# Appendix. Tunnelling elements of a model water trimer from its levels

## A.1 Multiplets and rearrangement modes

Let $G$ be the molecular symmetry group of a non-rigid molecule, a finite group of permutation-inversions that commute with the spin-free nuclear Hamiltonian $\mathcal H$. Let $H$ be the subgroup that maps one numbered version of the equilibrium structure onto itself. The versions then correspond to the $|G|/|H|$ cosets $gH$. We keep one rigid level in each version, take the states of different versions as orthonormal, and diagonalise $\mathcal H$ in their span. Products of operations act from right to left, $E$ is the identity and $E^*$ the inversion. Energies are divided by Planck's constant and given as frequencies.

An element $g$ carries the states of the reference version into those of the version $gH$. If the rigid level has species $\Gamma$ in $H$, the span therefore carries the induced representation $\Gamma\uparrow G$. By Frobenius reciprocity, a species $\Lambda$ of $G$ occurs in this tunnelling multiplet with multiplicity

$$a_\Lambda=\frac1{|H|}\sum_{x\in H}\chi_\Lambda(x)^*\,\chi_\Gamma(x).\tag{A1}$$

Now take a real, non-degenerate rigid state $\psi$ with $J=0$ that is invariant under $H$, and define

$$t(g)=\langle g\psi|\mathcal H|\psi\rangle .$$

For $x,y\in H$ we have $t(xgy)=t(g)$, so $t$ is constant on each double coset $HgH$.

The double cosets are the orbits of $H$ on the versions, and they can be counted with the character $\theta(g)$, the number of versions that $g$ leaves fixed. The version $aH$ is fixed when $a^{-1}ga\in H$. If $g$ lies in the class $C$, each element of $C\cap H$ is reached by $|G|/|C|$ choices of $a$, and each version is counted $|H|$ times. Hence

$$\theta(g)=\frac{|G|\,|C\cap H|}{|H|\,|C|}.$$

The number of orbits is the multiplicity of the totally symmetric species of $H$ in $\theta$. Since $\theta$ is itself induced from that species, reciprocity turns this number into the norm of $\theta$:

$$N_D=\frac1{|G|}\sum_{g\in G}\theta(g)^2=\frac{|G|}{|H|^2}\sum_C\frac{|C\cap H|^2}{|C|}.\tag{A2}$$

One double coset is $H$ itself, and its element $t(E)$ is the energy of a single version. Moreover, $\mathcal H$ is real and symmetric, so $t(g^{-1})=t(g)$. We therefore define a *mode* as a double coset other than $H$, taken together with its inverse $Hg^{-1}H$. If $N_S$ double cosets are their own inverses, the number of modes, and so of independent tunnelling elements, is

$$N_t=\tfrac12(N_D+N_S)-1.\tag{A3}$$

## A.2 The trimer in $G_6$ and $G_{48}$

The following structure is assumed for the model. Three oxygen nuclei A, B, C form a ring and carry the hydrogen nuclei (1,2), (3,4) and (5,6). In the reference version, nuclei 1, 3 and 5 form hydrogen bonds directed A→B→C→A. The free nuclei 2, 4 and 6 lie above (+) or below (−) the ring plane in the pattern (+,+,−). The directed ring and this pattern leave the point group $C_1$, so $H=\{E\}$.

The permutation $c=(ABC)(135)(246)$ shifts the pattern cyclically, and $E^*$ reverses its signs. Thus $f=cE^*$ and its inverse produce the two patterns (+,−,−) and (−,+,−), each reached by flipping one free hydrogen. The element $f$ has order 6, with $f^3=E^*$, and generates the cyclic group $G_6$. Its species are labelled by $k=0,\dots,5$, with $f\mapsto e^{i\pi k/3}$. By (A1), the rigid level yields each of them once.

Next admit the exchange of the bonded and the free hydrogen within a monomer:

$$n_1=(12),\quad n_2=(34),\quad n_3=(56),\qquad c\,n_i\,c^{-1}=n_{i+1},$$

with indices modulo 3. The $n_i$ generate an abelian group of order 8. Its elements $n$ give the 48 products $nf^j$ that form $G_{48}$. With signs $s,p=\pm1$, the species are as follows.

- Twelve one-dimensional species $A(s,k)$ have $n_i\mapsto s$ and $f\mapsto e^{i\pi k/3}$.
- Four three-dimensional species $T(s,p)$ have $n_i\mapsto sZ_i$, $c\mapsto P$ and $E^*\mapsto p$ times the unit matrix. Here $Z_i$ is diagonal, with $-1$ in place $i$ and $+1$ elsewhere, and $P$ shifts the basis vectors as $e_i\mapsto e_{i+1}$.

Each $T$ is irreducible, because the $Z_i$ distinguish the three basis vectors and $P$ connects them. The characters of $n_1$ and $E^*$ distinguish the four $T$ species, and $12+4\cdot3^2=48$ shows that the list is complete.

By (A1), the $C_1$ level contains each $A$ once and each $T$ three times. The induction can also be made in two steps, through $G_6$. On that subgroup the character of $T(s,p)$ is 3 for $E$, $3p$ for $E^*$ and zero otherwise. Each flip level therefore splits into a quartet of species:

$$k\uparrow G_{48}=A(+,k)\oplus A(-,k)\oplus T(+,p)\oplus T(-,p),\qquad p=(-1)^k.\tag{A4}$$

For $H=\{E\}$ every element is its own double coset, and $nf^j$ is its own inverse when $j=0$ or 3. For $H=G_6$, which describes the flip level $k=0$, the elements $E$ and $E^*$ are classes by themselves. The other four elements of $G_6$ lie in four different classes, since conjugation preserves $j$. These classes have size 4, since the centraliser is the group of order 12 generated by $f$ and $n_1n_2n_3$. Equation (A2) gives $N_D=\frac{48}{36}(2+\frac44)=4$. The four double cosets exchange hydrogens in 0, 1, 2 or 3 monomers, and each is its own inverse.

| $G$ | $H$ | Versions | $N_D$ | $N_S$ | $N_t$ |
|---|---|---|---|---|---|
| $G_6$ | $\{E\}$ | 6 | 6 | 2 | 3 |
| $G_{48}$ | $\{E\}$ | 48 | 48 | 16 | 31 |
| $G_{48}$ | $G_6$ | 8 | 4 | 4 | 3 |

## A.3 Levels in terms of tunnelling elements

From here on $H=\{E\}$ and $G=G_{48}$. Within the span of the 48 versions,

$$\mathcal H\,g'\psi=\sum_g t(g)\,g'g\,\psi ,$$

so $\mathcal H$ acts as right multiplication in the group algebra. The levels of a species with matrices $D(g)$ are consequently the eigenvalues of

$$M=\sum_g t(g)\,D(g).\tag{A5}$$

We assume that $t(g)=0$ when $g$ exchanges hydrogens in more than one monomer. There remain the energy of a version, the three flip modes of $G_6$, and the 18 elements $n_if^j$. Six of the latter are their own inverses and twelve form pairs, which makes twelve exchange modes. Define

$$u_j=t(f^j),\qquad v_j=\sum_{i=1}^3t(n_if^j).$$

The relation $t(g^{-1})=t(g)$ gives $u_{6-j}=u_j$ and $v_{6-j}=v_j$. Each of $v_0,\dots,v_3$ is a sum over three exchange modes.

For the species $A(s,k)$, equation (A5) reads

$$\varepsilon_{s,k}=\sum_{j=0}^5(u_j+s\,v_j)\cos\frac{\pi jk}{3}.$$

The levels $k$ and $6-k$ coincide. Collecting $k=0,\dots,3$ and $j=0,\dots,3$ into column vectors gives

$$\boldsymbol\varepsilon_\pm=W(\mathbf u\pm\mathbf v),\qquad W=\begin{pmatrix}1&2&2&1\\1&1&-1&-1\\1&-1&-1&1\\1&-2&2&-1\end{pmatrix}.\tag{A6}$$

## A.4 The data

The following $J=0$ levels are made for this exercise. They stand for the output of a calculation of the nuclear motion in which no restriction from nuclear spin is imposed. They share an arbitrary zero. Each has an independent error of zero mean and standard deviation $\sigma$ = 2 MHz, rounding included.

| $k$ | $A(+,k)$ / GHz | $A(-,k)$ / GHz |
|---|---|---|
| 0 | 51.337 | 51.964 |
| 1, 5 | 625.406 | 625.493 |
| 2, 4 | 1845.996 | 1845.903 |
| 3 | 2505.864 | 2505.238 |

The three levels of species $T(+,+)$ lie at 51.545, 1845.754 and 1846.175 GHz. The unknowns are the tunnelling elements and the double cosets to which they belong.

## A.5 Inversion and propagation of errors

Multiplication shows that $W^2$ is 6 times the unit matrix. Equation (A6) therefore has the unique solution

$$\mathbf u=\tfrac1{12}W(\boldsymbol\varepsilon_++\boldsymbol\varepsilon_-),\qquad \mathbf v=\tfrac1{12}W(\boldsymbol\varepsilon_+-\boldsymbol\varepsilon_-).\tag{A7}$$

The rows of $W$ sum to 6, 0, 0 and 0. A shift of the common zero thus changes $u_0$ and leaves the other seven quantities as they are.

Errors in the levels pass linearly through (A7). Each component of $\boldsymbol\varepsilon_+\pm\boldsymbol\varepsilon_-$ has variance $2\sigma^2$. The covariance of a sum with the corresponding difference is $\sigma^2-\sigma^2=0$, so $\mathbf u$ and $\mathbf v$ are uncorrelated. Both have the covariance matrix

$$\Sigma=\frac{2\sigma^2}{144}\,WW^{\mathsf T}=\frac{\sigma^2}{36}\begin{pmatrix}5&0&-1&0\\0&2&0&-1\\-1&0&2&0\\0&-1&0&5\end{pmatrix}.\tag{A8}$$

The standard deviation is $\sqrt5\,\sigma/6$ for $j=0,3$ and $\sqrt2\,\sigma/6$ for $j=1,2$. The data give:

| $j$ | $u_j$ / GHz | $v_j$ / MHz | Standard deviation of each / MHz |
|---|---|---|---|
| 0 | 1249.9999 | 0.9 | 0.75 |
| 1 | -612.4001 | -119.4 | 0.47 |
| 2 | 14.3004 | -0.6 | 0.47 |
| 3 | -2.1501 | -74.4 | 0.75 |

The elements $u_1$, $u_2$ and $u_3$ connect versions whose patterns differ in one, two and three signs. They determine all three modes of $G_6$.

Among the exchange sums, $v_1$ and $v_3$ differ from zero by more than fifty standard deviations, while $v_0$ and $v_2$ lie within two standard deviations of zero. By (A8), the errors of $v_0$ and $v_2$ are uncorrelated with those of the six other estimates. Setting $v_0=v_2=0$ therefore leaves the least-squares values of those six unchanged.

## A.6 Assignment of the double cosets

The $A$ levels fix each sum $v_j$ but not its division among three modes. We now assume that one mode carries $v_1$, that one mode carries $v_3$, and that the other ten exchange elements vanish.

Conjugation by $c$ leaves each $f^j$ unchanged and replaces $n_i$ by $n_{i+1}$. It acts on (A5) as a similarity transformation, so it preserves the levels of every species. We may thus label the two modes as

$$t(n_1f)=\mu=v_1,\qquad t(n_rE^*)=\nu=v_3,$$

where $r=1$, 2 or 3 remains to be found. For $T(s,p)$, equation (A5) becomes

$$M=(u_0+pu_3)\,\mathbb 1+\tau\,(P+P^{\mathsf T})+ps\,(\mu L+\nu Z_r),\tag{A9}$$

with

$$\tau=pu_1+u_2,\qquad L=Z_1P+(Z_1P)^{\mathsf T}=\begin{pmatrix}0&1&-1\\1&0&1\\-1&1&0\end{pmatrix}.$$

Interchanging $e_1$ and $e_3$ preserves $L$ and $P+P^{\mathsf T}$ and turns $Z_1$ into $Z_3$. The choices $r=1$ and $r=3$ therefore have the same levels, and the data are to decide between these and $r=2$.

For $\mu=\nu=0$, the matrix $M$ has a single eigenvalue $u_0+pu_3+2\tau$ and a double eigenvalue $u_0+pu_3-\tau$. The latter has eigenvectors $\phi_\pm$ with components $w^{\pm a}/\sqrt3$, where $w=e^{2\pi i/3}$ and $a=1,2,3$. We treat $V=\mu L+\nu Z_r$ by first-order degenerate perturbation theory, under the premise $|\mu|,|\nu|\ll|\tau|$. Since $V$ is real and symmetric, its two diagonal elements in the basis $\phi_\pm$ are equal. The off-diagonal element is

$$\langle\phi_-|V|\phi_+\rangle=\frac13\sum_{a,b}V_{ab}\,w^{a+b}=-\frac{2w}{3}\left(2\mu+\nu\,w^{2r-1}\right).$$

The pair splits by twice its modulus:

$$\Delta=\frac43\sqrt{4\mu^2+4\kappa\mu\nu+\nu^2},\qquad \kappa=\begin{cases}1,&r=2,\\-\tfrac12,&r=1,3.\end{cases}\tag{A10}$$

To first order in the errors of $\mu$ and $\nu$, the error of this prediction follows from the derivatives

$$g_\mu=\frac{\partial\Delta}{\partial\mu}=\frac{16}{9}\,\frac{4\mu+2\kappa\nu}{\Delta},\qquad g_\nu=\frac{\partial\Delta}{\partial\nu}=\frac{16}{9}\,\frac{2\kappa\mu+\nu}{\Delta}.$$

The entries of (A8) with $j=1,3$ then give

$$\sigma_\Delta^2=\frac{\sigma^2}{36}\left(2g_\mu^2-2g_\mu g_\nu+5g_\nu^2\right),\tag{A11}$$

which reduces to $\sigma_\Delta=2\sigma/3$ for $r=2$.

The two upper $T(+,+)$ levels of the data are separated by $\Delta_{\rm d}$ = 421 MHz, with variance $2\sigma^2$. They did not enter (A7), so their errors are independent of the prediction. The discrepancy in units of its standard deviation is

$$z=\frac{\Delta_{\rm d}-\Delta}{\sqrt{2\sigma^2+\sigma_\Delta^2}}.$$

The table lists the $T(+,+)$ eigenvalues of (A9), computed with the elements inferred from the $A$ levels, together with the results of (A10) and (A11).

| Quantity | $r=2$ | $r=1,3$ | Data |
|---|---|---|---|
| Lowest level / GHz | 51.546 | 51.546 | 51.545 |
| Middle level / GHz | 1845.756 | 1845.823 | 1845.754 |
| Highest level / GHz | 1846.173 | 1846.106 | 1846.175 |
| Gap / MHz | 417.7 | 282.2 | 421 |
| Standard deviation of gap / MHz | 1.3 | 1.3 | 2.8 |
| $z$ | 1.1 | 45 | |

For each choice of $r$, the gap from diagonalisation differs from (A10) by less than $\sigma/10$. The choice $r=2$ reproduces the gap within two standard deviations, whereas $r=1$ and $r=3$ miss it by more than forty.

The gaps for $r=2$ and for $r=1,3$ coincide at $\nu=0$ and move apart as $\nu$ becomes negative, as the plot of (A10) against $\nu$ shows, with $\mu$ held at -119.4 MHz. At the value $\nu$ = -74.4 MHz inferred from the $A$ levels, the curve for $r=2$ passes close to the gap $\Delta_{\rm d}$ of the data, while the curve for $r=1,3$ lies 139 MHz below it.

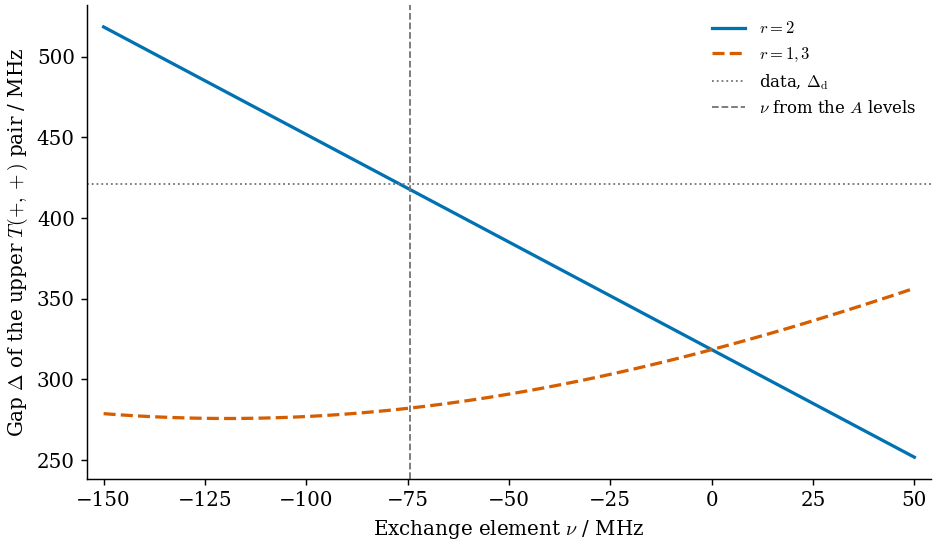

Under the two-mode assumption, the model therefore has the exchange element $\mu$ = (-119.4 ± 0.5) MHz on the double coset $n_if$ and its inverse, and the element $\nu$ = (-74.4 ± 0.7) MHz on the self-inverse double coset $n_{i+1}E^*$. By (A8), their errors have the correlation coefficient $-1/\sqrt{10}$. The three assignments $i=1,2,3$ are conjugate under $c$ and give the same levels throughout the multiplet. The levels thus fix the position of the second exchanging monomer relative to the first and leave $i$ undetermined.